\section*{Flashing-flow limit for liquid entering a cylinder orifice}

\textbf{Lecturer:} An inverted chlorine cylinder feeds liquid to a flow restrictor. Pad gas above the liquid can raise the restrictor's inlet pressure $P_0$ above the saturation pressure $P_s$ at the liquid temperature $T$. If the flow chokes exactly where the first vapour appears, with the critical condition met there, its mass flux is
\begin{equation}
G_*=\frac{L}{v_{fg}\sqrt{T c_f}} .
\label{eq:result}
\end{equation}
Here $L$ is the specific latent heat, $v_{fg}=v_g-v_f$ the specific volume change on evaporation and $c_f$ the specific heat capacity of the liquid, all at $T$. Mass flux means mass flow per area.

\textbf{Student:} What must I grant you before that follows?

\textbf{Lecturer:} Five premises.
\begin{enumerate}
\item The restrictor is a smoothly converging passage that ends in a throat. The flow is steady, one-dimensional, frictionless and adiabatic, it starts from rest, and height differences inside the passage are left out.
\item Liquid and vapour move with one velocity $u$ (homogeneous flow).
\item They share one temperature $\theta$ and one pressure $P=P_{\mathrm{sat}}(\theta)$, with no delay in boiling (equilibrium flow). The pad gas stays out of the liquid.
\item The liquid has a constant specific volume $v_f$.
\item On the two-phase isentrope, $w=-(\partial v/\partial P)_s$ is positive and grows as the pressure falls.
\end{enumerate}
Premise 4 and the Maxwell relation $(\partial s/\partial P)_\theta=-(\partial v/\partial\theta)_P=0$ make the liquid entropy a function of temperature alone, with $c_f=\theta\,ds_f/d\theta$. By premises 1 and 3 the flow is reversible and adiabatic, hence isentropic. The liquid therefore keeps the temperature $T$ until its pressure has dropped to $P_s$.

\subsection*{Where the flow chokes}

\textbf{Student:} Why should there be a largest flux at all? A lower outlet pressure ought to pull harder.

\textbf{Lecturer:} Follow the energy. The enthalpy $h$ obeys $u^2/2=h_0-h$, and $dh=v\,dP$ at constant entropy, so
\begin{equation}
u^2=2\int_P^{P_0}v\,dP',\qquad G=\frac{u}{v}.
\label{eq:energy}
\end{equation}
The mass flow, $G$ times the local area, is the same at every cross-section. In a converging passage $G$ must therefore rise towards the throat, and the throat pressure cannot fall past the first maximum of $G(P)$. The flow is choked when the throat sits at that maximum.

\textbf{Student:} And for pure liquid?

\textbf{Lecturer:} Above $P_s$, equation (\ref{eq:energy}) gives $G^2=2(P_0-P)/v_f$, which rises as $P$ falls. No maximum lies there. Below $P_s$, differentiate $G^2=u^2/v^2$ with $d(u^2)/dP=-2v$ and $dv/dP=-w$:
\begin{equation}
\frac{d(G^2)}{dP}=-\frac{2}{v}+\frac{2u^2w}{v^3}=\frac{2w}{v^3}\,\varphi,\qquad \varphi=u^2-\frac{v^2}{w}.
\label{eq:slope}
\end{equation}
The sign of $\varphi$ decides whether the flux rises or falls.

\textbf{Student:} That sign could flip back and forth.

\textbf{Lecturer:} Premise 5 prevents it. Differentiate once more:
\begin{equation}
\frac{d\varphi}{dP}=-2v+\frac{2vw}{w}+\frac{v^2}{w^2}\frac{dw}{dP}=\frac{v^2}{w^2}\frac{dw}{dP}<0 .
\label{eq:phi}
\end{equation}
So $\varphi$ grows as the pressure falls and changes sign at most once. Write $w_s$ for the value of $w$ just below $P_s$. There $v=v_f$, and three cases follow.
\begin{itemize}
\item $\varphi(P_s)=0$: below $P_s$ we have $\varphi>0$, so $G$ drops as the pressure falls further. The maximum is at $P_s$, and $G^2=1/w_s$.
\item $\varphi(P_s)<0$: the flux still rises when boiling begins. A maximum at lower pressure has $\varphi=0$, hence $G^2=1/w<1/w_s$.
\item $\varphi(P_s)>0$: the maximum is again at $P_s$, now with the liquid flux $G^2=2(P_0-P_s)/v_f>1/w_s$.
\end{itemize}
The first case is choking at incipient flashing with the critical condition $G^2w=1$ fulfilled. Its flux is $G_*=1/\sqrt{w_s}$, and the second case shows that this value caps every flow that chokes with vapour in the throat.

\subsection*{The slope at the first bubble}

\textbf{Student:} At the first bubble the vapour fraction is zero. How can vapour properties enter?

\textbf{Lecturer:} Through the rate at which vapour forms. Let $x$ be the vapour mass fraction. Then
\begin{equation}
v=v_f+x\,v_{fg},\qquad s_f(\theta)+x\,\frac{L}{\theta}=s_f(T).
\label{eq:mix}
\end{equation}
The entropy of evaporation is $L/\theta$ because the two phases have equal $h-\theta s$. Differentiate the entropy balance with respect to $\theta$ and set $\theta=T$, $x=0$. The term with the derivative of $L/\theta$ carries the factor $x$ and vanishes:
\begin{equation}
\frac{c_f}{T}+\frac{L}{T}\frac{dx}{d\theta}=0
\quad\Longrightarrow\quad
\frac{dx}{d\theta}=-\frac{c_f}{L}.
\label{eq:dx}
\end{equation}
Cooling by $d\theta$ releases the heat that evaporates this fraction. In the volume, the term with $dv_{fg}/d\theta$ also carries $x$, and $v_f$ is constant, so
\begin{equation}
\frac{dv}{d\theta}=v_{fg}\frac{dx}{d\theta}=-\frac{c_f v_{fg}}{L}.
\label{eq:dv}
\end{equation}

\textbf{Student:} You need a derivative with respect to pressure, not temperature.

\textbf{Lecturer:} Equilibrium ties them together. Along the saturation line the specific Gibbs energies stay equal, so $-s_f\,d\theta+v_f\,dP=-s_g\,d\theta+v_g\,dP$. This is the Clapeyron equation, at $\theta=T$
\begin{equation}
\frac{dP}{d\theta}=\frac{s_g-s_f}{v_{fg}}=\frac{L}{T v_{fg}} .
\label{eq:clap}
\end{equation}
Divide (\ref{eq:dv}) by (\ref{eq:clap}) and change the sign:
\begin{equation}
w_s=\frac{c_f v_{fg}}{L}\cdot\frac{T v_{fg}}{L}=\frac{T c_f v_{fg}^2}{L^2}.
\label{eq:ws}
\end{equation}
With $G_*=1/\sqrt{w_s}$ this is equation (\ref{eq:result}).

\textbf{Student:} The units?

\textbf{Lecturer:} Both $L$ and $Tc_f$ are energies per mass, that is, squared velocities. So $L/\sqrt{Tc_f}$ is a velocity, and division by a specific volume gives a mass flux.

\subsection*{The pressure it takes}

\textbf{Student:} My objection is the cylinder itself. Chlorine under its own vapour is already saturated. If $P_0=P_s$, the liquid has no velocity at $P_s$. How can it choke there?

\textbf{Lecturer:} It can't. With $P_0=P_s$ we have $\varphi(P_s)=-v_f^2/w_s<0$, the second case, and $G_*$ is an upper bound. To reach the first case the liquid must arrive at $P_s$ with the flux $G_*$ already. Setting $2(P_0-P_s)/v_f=G_*^2$ gives the necessary overpressure,
\begin{equation}
P_0-P_s=\frac{v_f G_*^2}{2}=\frac{v_f L^2}{2\,T c_f v_{fg}^2}.
\label{eq:pad}
\end{equation}
Pad gas and the liquid column above the restrictor supply it together.

\subsection*{Numerical illustration}

\textbf{Student:} Then put numbers on an inverted cylinder, with and without the overpressure.

\textbf{Lecturer:} Take liquid at 300 K, a restrictor bore of 0.5 mm, an outlet pressure of 100 kPa and a molecular mass $m$ of 70.9 amu. The other parameters are assumed: $P_s$ = 800 kPa, $L$ = 250 J/g, $c_f$ = 0.95 J/(g\,K) and $v_f$ = 0.7 cm$^3$/g. In this model $L$ and $c_f$ are constant and $v_{fg}=r\theta/P$ with $r=k_B/m$. The results are the model's.

\textbf{Student:} You still owe me premise 5 for this model.

\textbf{Lecturer:} The entropy balance (\ref{eq:mix}) gives $x=(c_f\theta/L)\ln(T/\theta)$, and the Clapeyron equation becomes $dP/d\theta=PL/(r\theta^2)$. Hence
\begin{equation}
v=v_f+\frac{c_f r\theta^2}{LP}\ln\frac{T}{\theta},\qquad
w=\frac{c_f r^2\theta^2}{L^2P^2}\left[\theta+\left(\frac{L}{r}-2\theta\right)\ln\frac{T}{\theta}\right].
\label{eq:model}
\end{equation}
For $\theta\le T$ the ratio $L/(r\theta)$ is at least $L/(rT)$ = 7.11, which exceeds 3. The bracket is then positive, and its derivative $3-L/(r\theta)-2\ln(T/\theta)$ is negative. The factor $\theta^2/P^2$ also falls with rising $\theta$, since its logarithmic derivative is $2-2L/(r\theta)$. As $P$ rises with $\theta$, $w$ grows when the pressure falls. Premise 5 holds.

\textbf{Student:} Good. The flux, then.

\textbf{Lecturer:} At $T$ the volume change is $v_{fg}=rT/P_s$ = 44.0 cm$^3$/g. Equation (\ref{eq:result}) yields
\begin{center}
$G_*$ = 10.6 g\,mm$^{-2}$\,s$^{-1}$,
\end{center}
and the bore passes 2.09 g/s. By (\ref{eq:pad}) this takes an overpressure of 39.7 kPa at the inlet.

\textbf{Student:} And with no overpressure?

\textbf{Lecturer:} Set $P_0=P_s$. Inserting (\ref{eq:model}) in (\ref{eq:energy}), with $dP=PL\,d\theta/(r\theta^2)$, gives
\begin{equation}
u^2=2v_f(P_s-P)+2c_f\int_\theta^T\ln\frac{T}{\theta'}\,d\theta'
=2v_f(P_s-P)+2c_f\left[T-\theta-\theta\ln\frac{T}{\theta}\right].
\label{eq:u}
\end{equation}
The choking condition $u^2=v^2/w$ is met at $\theta$ = 293.7 K and $P$ = 686 kPa, which is above the outlet pressure. The flux there is 8.94 g\,mm$^{-2}$\,s$^{-1}$, or 0.840 of $G_*$, and the bore passes 1.76 g/s.

The choked mass flux $G$ is plotted against the overpressure $P_0-P_s$ for liquid at 300 K with $P_s$ = 800 kPa and the other properties as above, together with the flux $\sqrt{2(P_0-P_s)/v_f}$ that the liquid has on reaching $P_s$. With vapour in the throat the choked flux stays below $G_*$, and it reaches this value at an overpressure of 39.7 kPa, where the two curves meet. Beyond that point they coincide, and the flux exceeds $G_*$.

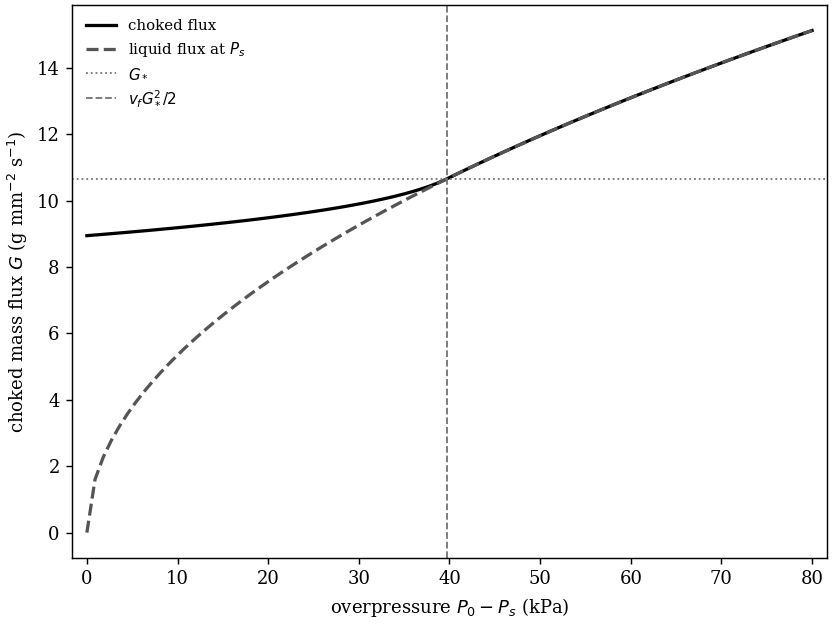

\textbf{Student:} So the formula bounds the flow from my unpadded cylinder, and the overpressure in (\ref{eq:pad}) turns the bound into the flow itself.

\textbf{Lecturer:} Under the five premises, yes.